# Margin comments on the Miller–Shenoy scaling of wires and films

**The result.** For a uniform wire or film with bulk Young modulus $E$, surface modulus $S$ and thickness $h$,

$$\frac{D-D_0}{D_0}=\alpha\,\frac{S}{Eh},$$

where $D_0$ is the stiffness for $S=0$. A film has $\alpha=2$ in tension and $6$ in bending. A wire of square or circular section has $4$ and $8$.

**On "stiffness $D$".** In tension $D$ is force over axial strain, with $D_0=EA$ for a section of area $A$. In bending it is moment over curvature, with $D_0=EI$ and $I=\int y^2\,dA$ about the neutral axis. The premises are small strain, a linear and purely mechanical response, and no stress at zero strain. Under axial strain $\varepsilon$ the surface carries an axial force $S\varepsilon$ per unit length of perimeter and no transverse force. Sides are free to contract.

**On "$S/(Eh)$".** $E$ is a force per area and $S$ a force per length, so $\ell=S/E$ is a length. For a fixed shape, $D/D_0$ can depend on $\ell/h$ alone. Bulk and surface energies add, which makes this function linear:

$$\frac{D}{D_0}=1+\alpha\frac{\ell}{h},\qquad \alpha_{\rm t}=\frac{hP}{A},\qquad \alpha_{\rm b}=\frac{h\oint y^2\,ds}{I},$$

with $P$ the perimeter. Dimensional analysis supplies the group, and geometry supplies $\alpha$.

**On "film" and "square wire".** Both are limits of a rectangle of width $b$ and height $h$, bent across $h$. Top and bottom faces contribute $2b(h/2)^2$ to $\oint y^2ds$, and the side faces $2h^3/12$. Division by $I=bh^3/12$ gives

$$\alpha_{\rm b}=6+\frac{2h}{b},\qquad \alpha_{\rm t}=2+\frac{2h}{b}.$$

For $b\gg h$ the film values remain, with leading correction $2h/b$. At $b=h$ the values are $8$ and $4$. For $b\ll h$ both relative changes tend to $2\ell/b$, so the narrow width takes over as the relevant size. The two terms are equal at $b=h$ in tension and at $b=h/3$ in bending.

**On "diameter", for a hexagonal wire.** Take a regular polygon whose sides all lie at distance $h/2$ from the centre. Fill it with copies of its boundary scaled by $\lambda$ from 0 to 1. Each layer has uniform thickness $(h/2)\,d\lambda$, hence

$$A=\frac h2P\int_0^1\lambda\,d\lambda=\frac{hP}{4},\qquad I=\frac h2\oint y^2ds\int_0^1\lambda^3d\lambda=\frac h8\oint y^2ds .$$

So $\alpha=4$ and $8$ hold for the hexagon too, and for the circle as a limit, provided $h$ is measured flat to flat. If the corner-to-corner width $2h/\sqrt3$ is inserted instead, the coefficients become $8/\sqrt3$ and $16/\sqrt3$.

**On "large" and "small" $h$.** The crossover, where surface and bulk contribute equally, lies at $h=\alpha\ell$ for $S>0$. The local exponent

$$\frac{d\ln(D/D_0)}{d\ln h}=-\frac{\alpha\ell/h}{1+\alpha\ell/h}$$

runs from $0$ at large $h$ to $-1$ at small $h$ and equals $-1/2$ at the crossover. For wires of fixed shape, bending stiffness thus passes from $h^4$ to $h^3$, and tensile stiffness from $h^2$ to $h$.

**On the missing second length.** Let the surface be a shell of thickness $t$ and modulus $E_s$, lying inside the width $h$, with the same contraction ratio as the core. Since $D_0$ already counts bulk material out to the boundary, $S$ is an excess:

$$S=(E_s-E)\,t,\qquad \frac{E_s}{E}=1+\frac{\ell}{t}.$$

There are now two groups, $\ell/h$ and $t/h$. The core is a copy of the section scaled by $\eta=1-2t/h$, so for $h\ge2t$

$$\frac{D}{D_0}-1=\frac{\ell}{t}\,(1-\eta^{n}),\qquad n=2\ \text{(tension)},\quad n=4\ \text{(bending)}.$$

* *Thin shell, $t\ll h$.* The right side is $(4\ell/h)(1-t/h)$ in tension and $(8\ell/h)(1-3t/h+\dots)$ in bending. The leading relative correction is three times larger in bending.
* *Vanishing core, $h\to2t$.* The ratio $D/D_0$ tends to $E_s/E$, with correction $-(\ell/t)\eta^n$. Growth as $1/h$ has stopped.
* *Crossover.* Half of the final change is reached at $h=2t/(1-2^{-1/n})$, which is 6.83 $t$ in tension and 12.6 $t$ in bending, whatever the value of $S$.

The surface-dominated law of the sharp model therefore needs $t\ll h\ll\alpha\ell$. A doubling of $D_0$ is reached in the shell model if and only if $\ell\ge t$.

**On the ratio $8:4$.** Dividing the two shell results gives a bending change $1+\eta^2$ times the tensile change. This factor falls from 2 for a thin shell to 1 when the core vanishes, and it does not contain $S$.

**On negative $S$.** The sharp formula gives zero bending stiffness at $h=8|\ell|$ and zero tensile stiffness at $4|\ell|$. In the shell model, $D/D_0=\eta^n+(E_s/E)(1-\eta^n)$ stays positive whenever $E_s>0$, that is, for $|\ell|<t$. The zero is then a product of taking $t\to0$ at fixed $S$.

**On "$E$" for a ZnO wire along the hexagonal axis.** Let axis 3 be the wire axis. Zero lateral stress requires $(C_{11}+C_{12})\varepsilon_1+C_{13}\varepsilon_3=0$. Insertion into $\sigma_3=2C_{13}\varepsilon_1+C_{33}\varepsilon_3$ gives

$$E=C_{33}-\frac{2C_{13}^2}{C_{11}+C_{12}} .$$

The compiled constants $C_{11}=$ 207, $C_{12}=$ 117.7, $C_{13}=$ 106.1 and $C_{33}=$ 209.5 GPa (Oses 2018) yield $E=$ 140 GPa.

The model wire has an assumed surface modulus $S=$ 200 N/m and an assumed shell thickness $t=$ 3 nm. Then $\ell=$ 1.43 nm and $E_s/E=$ 1.48. The sharp crossovers lie at $h=$ 5.71 nm in tension and 11.4 nm in bending. Here $\ell<t$, so the shell model never reaches the doubling. Its half-change points are 20.5 nm and 37.7 nm.

The end of the growth as $1/h$ when the core vanishes is seen in $D/D_0$ plotted against $h$ for this wire, with $S=$ 200 N/m and $t=$ 3 nm held fixed and $h$ starting at $2t$. Toward small $h$ the sharp curves keep rising, while both shell curves level off at $E_s/E$. Toward large $h$ the two models approach each other, separately in bending and in tension.

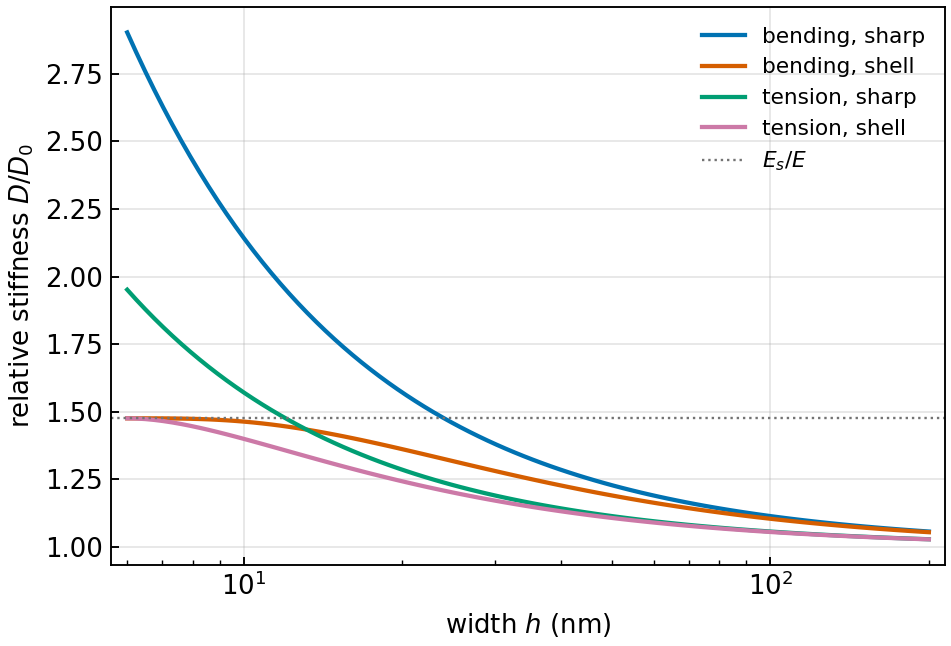

With the sign of $S$ reversed, the sharp bending stiffness vanishes at 11.4 nm, while the shell model there retains 0.548 of $D_0$.

**On "resonance".** Consider a slender wire of length $L\gg h$, clamped at one end and free at the other, with uniform density $\rho$. Neglect shear, rotary inertia and damping. The equation $D\,w''''=\rho A\omega^2w$ gives

$$f=\frac{\beta^2}{2\pi L^2}\sqrt{\frac{D}{\rho A}},\qquad 1+\cos\beta\cosh\beta=0,$$

with first root $\beta=$ 1.875. For the hexagon $I/A=5h^2/72$, so the frequency without surface effect is

$$f_0=\frac{\beta^2h}{2\pi L^2}\sqrt{\frac{5E}{72\rho}} .$$

Since $f/f_0=\sqrt{D/D_0}$, the sharp model has the limits

$$\frac{f}{f_0}\simeq1+\frac{4\ell}{h}\quad(h\gg8\ell),\qquad \frac{f}{f_0}\simeq\sqrt{\frac{8\ell}{h}}\left(1+\frac{h}{16\ell}\right)\quad(h\ll8\ell).$$

At fixed $L$ the frequency passes from $h$ to $h^{1/2}$ as $h$ decreases. With a shell it approaches $f_0\sqrt{E_s/E}$ at $h=2t$. The length sets $f$ through $L^{-2}$ but cancels from $f/f_0$.

**On the numbers.** The wurtzite cell holds two formula units in a volume $\sqrt3\,a^2c/2$. With $a=$ 3.25 Å and $c=$ 5.207 Å (compiled in arXiv:1206.3780) and atomic masses 65.38 and 15.999 amu, $\rho=$ 5670 kg/m³. For $L=$ 5000 nm the model gives:

| $h$ (nm) | sharp change of $D$ (%) | shell change of $D$ (%) | $f_0$ (Hz) | $f$ with shell (Hz) |
|---|---|---|---|---|
| 20 | 57.1 | 36.1 | 5.86 × 10⁵ | 6.84 × 10⁵ |
| 50 | 22.8 | 19.0 | 1.47 × 10⁶ | 1.60 × 10⁶ |
| 200 | 5.71 | 5.46 | 5.86 × 10⁶ | 6.02 × 10⁶ |

Because $f^2\propto D$, a modulus inferred from resonance with the bulk beam formula changes by the same percentage as $D$. At $h=$ 20 nm the bending change is 1.49 times the tensile one, below the factor 2 of the sharp model.